The tunnelling matrix of a cluster with equivalent wells

A cluster whose potential has M equivalent minima has, in the harmonic approximation, M ground states of equal energy, one in each minimum. We derive an M × M matrix W whose eigenvalues give the splitting of these states by tunnelling. At each line marked "Predict", work out an answer before you read on.

1. Premises

P1. The cluster has f internal coordinates, collected in a vector x that ranges over f-dimensional space. They are mass-weighted: each is a displacement multiplied by the square root of a constant mass. The Hamiltonian is

H = −(ħ²/2)∇² + V(x).

Overall rotation and nuclear spin are not part of the model.

P2. The potential V is smooth and non-negative, and it grows without bound at large |x|. Its zeros are M points a₁, …, a_M, called the wells. At each well the matrix V″ of second derivatives is positive definite.

P3. The permutation–inversion group G consists of permutations of identical nuclei, with or without inversion of all positions through the centre of mass. It acts on x by orthogonal linear maps, leaves V unchanged and can carry any well into any other. The matrices V″(a_i) therefore share the same eigenvalues ω_α², with α = 1, …, f. The smallest of the frequencies ω_α is ω_min.

P4. Path integrals are evaluated to Gaussian order about paths of locally least action. This is the leading order of Laplace's method for ħ → 0 at fixed V.

P5. A kink is a path of locally least action that leads from one well to another in infinite imaginary time. Apart from shifts in time there are finitely many kinks, and the second variation of the action about each is positive in every direction but that of the shift. From a well back to itself, the constant path is taken to be the sole path of locally least action.

P6. The inverse temperature β satisfies βħω_min ≫ 1, and successive kinks on a path are separated by times much longer than 1/ω_min. Terms that decay exponentially with these times are dropped. Section 6 turns the condition on the separation into an inequality for W.

2. Paths that stay in one well

Write τ for imaginary time and a dot for d/dτ. The Feynman–Kac formula gives the propagator over a duration t as an integral over paths from y to y′:

K(y′, y; t) = ⟨y′|exp(−tH/ħ)|y⟩ = ∫ Dx exp(−S[x]/ħ),

S[x] = ∫ (½|ẋ|² + V(x)) dτ.   (1)

With L = βħ, the partition function is the integral over closed paths,

Z = Tr exp(−βH) = ∫ K(y, y; L) dy.

The constant path x = a_i has zero action. To Gaussian order about it, V is the potential of f harmonic oscillators. Their ground state has the energy

E₀ = ½ Σ_α ħω_α

and a normalised, positive Gaussian wavefunction φ_i, whose peak value is

φ_i(a_i) = Π_α (ω_α/πħ)^(1/4).

By P3, both E₀ and this peak value are the same in every well. The widths of φ_i are proportional to √ħ, so under P4 each φ_i is confined to a small neighbourhood of its own well, and the M functions count as orthonormal.

Predict: what is left of the harmonic propagator when ω_min t ≫ 1?

In the expansion of the propagator in oscillator eigenstates, each excited term carries a factor exp(−ω_min t), or a smaller one, relative to the ground-state term. Dropping these terms by P6 leaves

K_i(y′, y; t) = exp(−tE₀/ħ) φ_i(y′) φ_i(y).   (2)

Setting y′ = y and t = L and integrating gives the partition function of one well,

Z₀ = exp(−βE₀).

The paths that stay in a well thus contribute MZ₀ to Z, which describes M levels at the same energy. A splitting has to come from paths that change wells.

3. The kink

Let X(τ) be a kink from a_i to a_j. Setting the first variation of (1) to zero gives

Ẍ = ∇V(X).   (3)

Near a well this equation becomes linear, with the matrix V″ of that well. The solutions that approach the well are combinations of exp(−ω_α|τ|). The tails of a kink therefore decay at least as fast as exp(−ω_min|τ|). We call the middle of its passage between the wells its centre τ_c.

Predict: which quantity is conserved along the kink, and what is its value?

By (3), the derivative of ½|Ẋ|² − V(X) is Ẋ·(Ẍ − ∇V) = 0. Both terms vanish as τ → −∞, so

½|Ẋ|² = V(X).   (4)

The kinetic and potential parts of (1) are then equal. With dℓ = |Ẋ| dτ the element of arc length, the action of the kink is

S = ∫ |Ẋ|² dτ = √2 ∫ √V dℓ.   (5)

This action does not depend on ħ, so the limit in P4 means S ≫ ħ for every kink.

4. The weight of one kink

Take a long interval of duration t with the kink far from both ends. Write x = X + η, where η vanishes at the ends. The term linear in η is absent because of (3), and to second order

S[X + η] = S + ½ ∫ η·Jη dτ,

J = −d²/dτ² + V″(X(τ)).   (6)

For the constant path the corresponding operator is J₀ = −d²/dτ² + V″(a_i). Its spectrum is the same for all wells, by P3.

Expand η = Σ c_n η_n in orthonormal eigenfunctions of J, with eigenvalues λ_n. The quadratic term in (6) becomes ½ Σ λ_n c_n². The path measure becomes N Π dc_n/√(2πħ), where the constant N is the same for J and J₀ because a change of orthonormal basis has unit Jacobian. Each mode with λ_n > 0 contributes

∫ exp(−λ_n c_n²/2ħ) dc_n/√(2πħ) = 1/√λ_n.

The constant path therefore has the weight

K_i(a_i, a_i; t) = N/√(det J₀),   (7)

where the determinant is the product of the eigenvalues.

Predict: can every mode about the kink be integrated in this way? Consider what a shift of τ_c does to the action.

A shift leaves the action unchanged, so one direction has no restoring term. Differentiating (3) with respect to τ gives d²Ẋ/dτ² = V″(X)Ẋ, which is

JẊ = 0.

Thus Ẋ is an eigenfunction with eigenvalue zero in the limit of a long interval. By (5) its squared norm is S, so the normalised mode is η₀ = Ẋ/√S. All other eigenvalues are positive by P5.

We replace the coefficient c₀ by the centre τ_c. Moving the centre by dτ_c changes the path by −Ẋ dτ_c = −√S η₀ dτ_c. To leading order, therefore, |dc₀| = √S dτ_c, and the zero mode contributes √(S/2πħ) dτ_c in place of a Gaussian integral. The paths with one kink centred within dτ_c have the weight

N exp(−S/ħ) √(S/2πħ) dτ_c / √(det′J),

where the prime omits the zero eigenvalue. Dividing by (7) removes N and leaves Ω dτ_c, with

Ω = (1/Φ) √(S/2πħ) exp(−S/ħ),

Φ² = det′J / det J₀.   (8)

The ratio of determinants is taken in the limit of a long interval.

Predict: what are the dimensions of Φ and Ω?

Every eigenvalue is a squared frequency, and det′J has one factor fewer than det J₀. Hence Φ is a time and Ω is a frequency. The product Ω dτ_c is a pure number, as a ratio of two weights must be.

5. Joining kinks

Label the kinks by p, each with its own Ω_p. To join them we need the one-kink propagator for end points y near a_i and y′ near a_j that need not lie at the minima.

Predict: how does this propagator depend on y and y′?

Before and after the kink the path spends a long time in a well, where the harmonic propagator (2) applies. The first stretch makes the propagator proportional to φ_i(y), and the last makes it proportional to φ_j(y′). It therefore has the form B φ_j(y′) φ_i(y) dτ_c, with B independent of the end points.

To find B, put y = a_i and y′ = a_j. By section 4 the weight is then Ω_p dτ_c times that of the constant path, which (2) gives as exp(−tE₀/ħ) φ_i(a_i)². Since φ_j(a_j) = φ_i(a_i), we obtain B = Ω_p exp(−tE₀/ħ). The contribution of kink p is

dK_p = exp(−tE₀/ħ) φ_j(y′) φ_i(y) Ω_p dτ_c.   (9)

Now take a path of duration L with n kinks p₁, …, p_n, centred at τ₁ < τ₂ < … < τ_n. Each kink begins in the well where the previous one ends. Cut the path in the middle of every gap between kinks, and use the composition law

K(y″, y; t₁ + t₂) = ∫ K(y″, y′; t₂) K(y′, y; t₁) dy′.

Predict: what factor does each cut supply?

By P6 each piece has the form (9). At a cut in well k, the piece that ends there supplies φ_k(y′), and the piece that begins there supplies φ_k(y′) again. The integral over y′ is ∫ φ_k² dy′ = 1. The durations of the pieces add up to L, so their exponential factors multiply to Z₀. A chain from well i to well j has the weight

Z₀ φ_j(y′) φ_i(y) × (Ω_p₁ dτ₁)(Ω_p₂ dτ₂) ⋯ (Ω_pₙ dτ_n).   (10)

6. Summing the chains

Three sums remain: over the centres, over the routes through the wells, and over the number of kinks.

Predict: what does integration over the ordered centres give?

The weight (10) does not depend on the centres, and under P6 we extend them over the whole range 0 < τ₁ < … < τ_n < L. The cube of side L splits into n! regions of equal volume, one for each ordering. The integral is therefore Lⁿ/n!.

For the routes, define the matrix

A_ji = Σ Ω_p, summed over all kinks p from well i to well j.

Its diagonal elements are zero by P5, and so is the element for any pair of wells that no kink joins. Reversing a kink in time gives a kink in the opposite direction with the same action and the same spectrum of J. Hence A is real and symmetric.

Predict: which matrix operation sums the products of Ω over all routes with n kinks?

For two kinks, the route from i to j passes through some well k, and the sum is Σ_k A_jk A_ki = (A²)_ji. Each further kink adds one factor A and one sum over an intermediate well. By induction the sum for n kinks is (Aⁿ)_ji. The case n = 0 gives the unit matrix, which reproduces (2).

The sum over n is now the exponential series Σ_n LⁿAⁿ/n! = exp(LA). Define the tunnelling matrix W = −ħA, so that LA = −βW and

W_ij = −ħ Σ Ω_p, summed over all kinks p from well i to well j.   (11)

The propagator becomes

K(y′, y; L) = Z₀ Σ_ij φ_j(y′) [exp(−βW)]_ji φ_i(y).   (12)

On setting y′ = y and integrating, the orthonormality of the φ_i selects the terms with i = j:

Z = Z₀ Tr exp(−βW).   (13)

Predict: how are the energy levels read from (12) and (13)?

The real symmetric matrix W has M orthonormal eigenvectors u_r with real eigenvalues w_r. Inserting its spectral decomposition into (12) gives

K(y′, y; L) = Σ_r exp(−β(E₀ + w_r)) ψ_r(y′) ψ_r(y),

where ψ_r = Σ_i u_r(i) φ_i. This has the form of the expansion of K in eigenstates of H. Exponentials in β with different exponents are linearly independent, so the M lowest levels are

E_r = E₀ + w_r,   (14)

and their wavefunctions near the wells are the ψ_r. Since Tr W = 0, the mean of these levels is E₀. A correction beyond Gaussian order to the weight of the kink-free paths is the same in all wells by P3, so it changes E₀ and cancels from the differences between levels.

Predict: which combination of wells has the lowest energy?

The wells are equivalent, so every row of A has the same sum, which we call Λ. The vector with equal components is then an eigenvector of A with eigenvalue Λ. For any eigenvector, take the row of the eigenvalue equation that belongs to its component of largest modulus. Because the elements of A are non-negative, this row shows that the modulus of the eigenvalue is at most Λ. The lowest level is therefore E₀ − ħΛ, and the equal, in-phase combination of all wells has this energy.

The same bound makes P6 quantitative. The paths with n kinks contribute Z₀ Lⁿ Tr(Aⁿ)/n! to Z, so the mean number of kinks is

⟨n⟩ = L Tr[A exp(LA)] / Tr exp(LA) ≤ LΛ.

The mean time per kink is thus at least 1/Λ. Equations (11) to (14) hold under P1 to P6, with the conditions

S ≫ ħ,   βħω_min ≫ 1,   Λ ≪ ω_min.   (15)

7. Block diagonalisation by symmetry

Each element g of G permutes the wells. Let P(g) be the matrix with P(g)_ji = 1 if g carries well i into well j, and zero otherwise. The same operation carries φ_i into φ_j, so the states ψ_r transform as the vectors u_r do under P(g).

Predict: what is the relation between P(g) and W?

An orthogonal map that preserves V carries each kink into a kink of equal action. It transforms J by an orthogonal similarity and so preserves Φ. The kinks between two wells therefore correspond one to one, with equal Ω, to those between the images of these wells. It follows that P(g) W P(g)⁻¹ = W, or

P(g) W = W P(g).   (16)

Let Γ be an irreducible representation of G, with dimension d_Γ and character χ_Γ. The projector on its subspace is

Π_Γ = (d_Γ/|G|) Σ_g χ_Γ(g)* P(g),

where |G| is the order of the group and the star denotes complex conjugation. By (16) this projector commutes with W, so W has no elements between subspaces of different Γ.

The trace of P(g) is the number F(g) of wells that g leaves in place. By the orthogonality of characters, Γ occurs

n_Γ = (1/|G|) Σ_g χ_Γ(g)* F(g)   (17)

times. By Schur's lemma, W reduces in that subspace to d_Γ identical blocks of size n_Γ × n_Γ. Each eigenvalue of the block gives a level of symmetry Γ with d_Γ states.

To carry out the reduction in a definite case, take six wells labelled (m, +) and (m, −), with m = 0, 1, 2 counted modulo 3. Let the group be that of the six permutations of three identical nuclei. A cyclic permutation sends m to m + 1, and one transposition sends (m, ±) to (−m, ∓). Let one kink of frequency Ω₁ join (m, +) to (m, −), and one of frequency Ω₂ join (m, −) to (m + 1, +). Both operations preserve this pattern. The group has two one-dimensional representations, A₁ (even under transpositions) and A₂ (odd), and one two-dimensional representation, E.

Predict: what are the sizes of the blocks?

The identity leaves six wells in place and every other element leaves none. Equation (17) gives n_Γ = d_Γ. There is one 1 × 1 block for A₁, one for A₂, and a 2 × 2 block for E that occurs twice.

To find them, use vectors u(m, ±) = u_± exp(imθ) with θ = 0 or ±2π/3, which diagonalise the cyclic permutation. The equation Wu = wu becomes

w u₊ = −ħ(Ω₁ + Ω₂ exp(−iθ)) u₋,
w u₋ = −ħ(Ω₁ + Ω₂ exp(iθ)) u₊.

Multiplying the two gives w² = ħ²[Ω₁² + (2 cos θ)Ω₁Ω₂ + Ω₂²]. For θ = 0 the solutions have u₊ = u₋ or u₊ = −u₋, and they are even or odd under the transposition. The two values θ = ±2π/3 give equal eigenvalues and make up the E pairs:

A₁: w = −ħ(Ω₁ + Ω₂),
E, two levels: w = ±ħ√(Ω₁² − Ω₁Ω₂ + Ω₂²),
A₂: w = +ħ(Ω₁ + Ω₂).

8. Two wells

For two wells joined by one kink in each direction, W has zeros on the diagonal and −ħΩ off it.

Predict: which numbers of kinks contribute to Z, and what is the splitting?

A closed path must change wells an even number of times, and it can start in either well. Hence

Z = 2Z₀ Σ_k (LΩ)²ᵏ/(2k)! = 2Z₀ cosh(βħΩ).

This is (13) with the eigenvalues ∓ħΩ. The combination φ₁ + φ₂ has the energy E₀ − ħΩ and the combination φ₁ − φ₂ has E₀ + ħΩ. The splitting is

Δ = 2ħΩ.   (18)

We now evaluate Ω for one coordinate and the potential

V(x) = ω²(x² − x₀²)²/(8x₀²).   (19)

Its wells lie at ±x₀ and have V″ = ω². Its barrier height is V_b = ω²x₀²/8. Between the wells, (4) reads Ẋ = ω(x₀² − X²)/(2x₀), and the solution centred at τ = 0 is

X(τ) = x₀ tanh(ωτ/2).

Equation (5), integrated from −x₀ to x₀, gives

S = ∫ ω(x₀² − x²)/(2x₀) dx = 2ωx₀²/3 = 16V_b/(3ω).   (20)

Since V″(x) = ω²(3x² − x₀²)/(2x₀²), the operator (6) is

J = −d²/dτ² + ω² − (3/2)ω² sech²(ωτ/2).

Predict: how can det′J be extracted from a determinant that has no zero factor?

Add a positive constant λ to both operators, and define D(λ) = det(J + λ)/det(J₀ + λ). The zero eigenvalue becomes a factor λ, and dividing it out gives Φ² as the limit of D(λ)/λ for λ → 0.

The Gel'fand–Yaglom theorem applies to such operators with zero boundary values. It states that D is the ratio, at the right end of the interval, of the solutions of (J + λ)u = 0 and (J₀ + λ)u = 0 that start from zero with unit slope at the left end. Put z = ωτ/2 and κ = 2√(1 + λ/ω²). The first equation becomes

d²u/dz² = (κ² − 6 sech² z) u,

and the second is the same without the sech² term. On a long interval both solutions reach the kink as the same multiple of exp(κz). Thus D is the factor by which the coefficient of exp(κz) changes across the kink.

Substitute u = exp(κz) Q(v) with v = tanh z. Using dv/dz = 1 − v² = sech² z gives

(1 − v²) d²Q/dv² + 2(κ − v) dQ/dv + 6Q = 0.

Inserting a quadratic and comparing powers of v yields

Q(v) = 3v² − 3κv + κ² − 1.

Across the kink v runs from −1 to 1, so

D = Q(1)/Q(−1) = (κ − 1)(κ − 2)/[(κ + 1)(κ + 2)].

The solution u decays at both ends when Q(1) = 0, that is, for κ = 2 or κ = 1. The discrete eigenvalues of J, which are the corresponding values of −λ, are therefore 0 and 3ω²/4. The continuum begins at ω², so this kink satisfies P5.

For small λ we have κ − 2 = λ/ω² to first order, while the other three factors tend to 1, 3 and 4. Hence

Φ² = 1/(12ω²).   (21)

Inserting (21) into (8) and (18) gives

Ω = ω √(6S/πħ) exp(−S/ħ),

Δ = 2ħω √(6S/πħ) exp(−S/ħ).   (22)

9. Numerical illustration: a model of NH₃ inversion

In this model the three hydrogen atoms form a rigid equilateral triangle, and the nitrogen atom moves along its axis. Let q be the signed distance of the nitrogen from the plane of the triangle. It is measured along the vector (r₂ − r₁) × (r₃ − r₁), where r₁, r₂ and r₃ are the hydrogen positions.

Exchanging two hydrogens reverses this vector. Inversion leaves the vector unchanged and reverses the position of the nitrogen relative to the triangle. Each operation therefore sends q to −q and interchanges the two wells. By section 8, the lower level of the doublet is even under this operation and the upper level is odd.

With the masses m_H = 1.008 amu and m_N = 14.003 amu, the reduced mass for the relative motion is

μ = 3m_H m_N/(3m_H + m_N) = 2.49 amu.

We assume the potential V = V_b(1 − q²/q₀²)², with an assumed barrier V_b = 0.25 eV and an assumed distance q₀ = 0.4 Å. The results below belong to this model. With x = √μ q the potential takes the form (19), with ω² = 8V_b/(μq₀²). Equations (20) to (22) give

ω = 2.20 × 10¹⁴ s⁻¹,
ħω = 145 meV,
S/ħ = 9.20,
Φ = 1.31 × 10⁻¹⁵ s,
Ω = 9.34 × 10¹⁰ s⁻¹.

Here Λ = Ω, and the ratio Ω/ω = 4.24 × 10⁻⁴ is below one thousandth, in line with the last condition in (15). The off-diagonal element of W is −ħΩ, with ħΩ = 0.0615 meV, and the splitting is

Δ = 0.123 meV.

To check this value without paths, diagonalise the same Hamiltonian. In the variable ξ = x√(ω/ħ) it reads

H/ħω = −½ d²/dξ² + U(ξ),   U(ξ) = (ξ² − ξ₀²)²/(8ξ₀²),

with ξ₀² = 3S/(2ħ). Use a basis of sinc functions centred on 61 points ξ_k, placed symmetrically about zero with the spacing δ = 0.3, and evaluate U at these points. The diagonal elements are π²/(6δ²) + U(ξ_k). The off-diagonal elements are (−1)^(k−l)/[δ²(k − l)²].

The two lowest eigenvalues have the mean 69.6 meV, which lies below the harmonic value E₀ = 72.5 meV. This common shift drops out of their difference, which is

Δ_num = 0.109 meV.

The tunnelling matrix overestimates this splitting by 13 %.

Predict: if the mass is multiplied by four at fixed V_b and q₀, what happens to S/ħ and to the relative error?

The frequency ω is halved, so by (20) S/ħ doubles to 18.4, which moves the model towards the limit in P4. Equation (22) now gives Δ = 8.80 × 10⁻⁶ meV, and diagonalisation gives Δ_num = 8.31 × 10⁻⁶ meV. The splitting has fallen by a factor of more than a thousand, and the overestimate has fallen to 5.9 %, less than half its former value.

The splitting from (22), drawn as a curve against the reduced mass, is compared below with the two results of diagonalisation at μ = 2.49 amu and 9.95 amu, with V_b = 0.25 eV and q₀ = 0.4 Å held fixed. On the logarithmic scale both points lie just below the curve: the overestimates of 13 % and 5.9 % are small beside the fall of about four powers of ten between them, which comes mainly from the factor exp(−S/ħ).

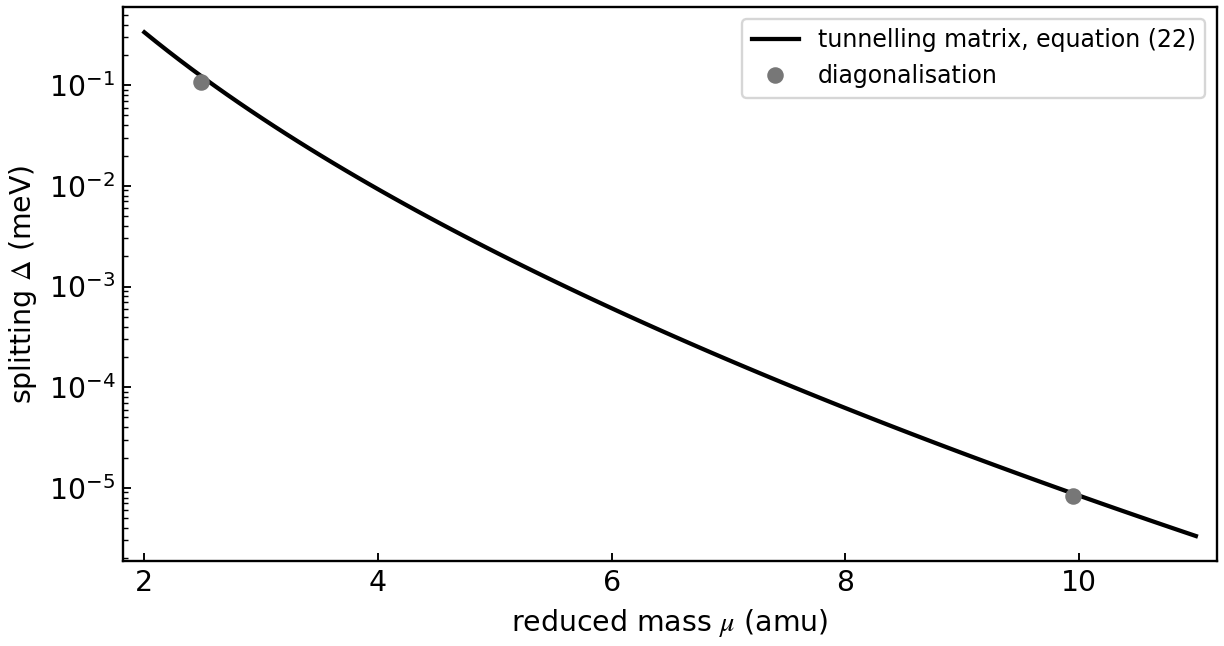

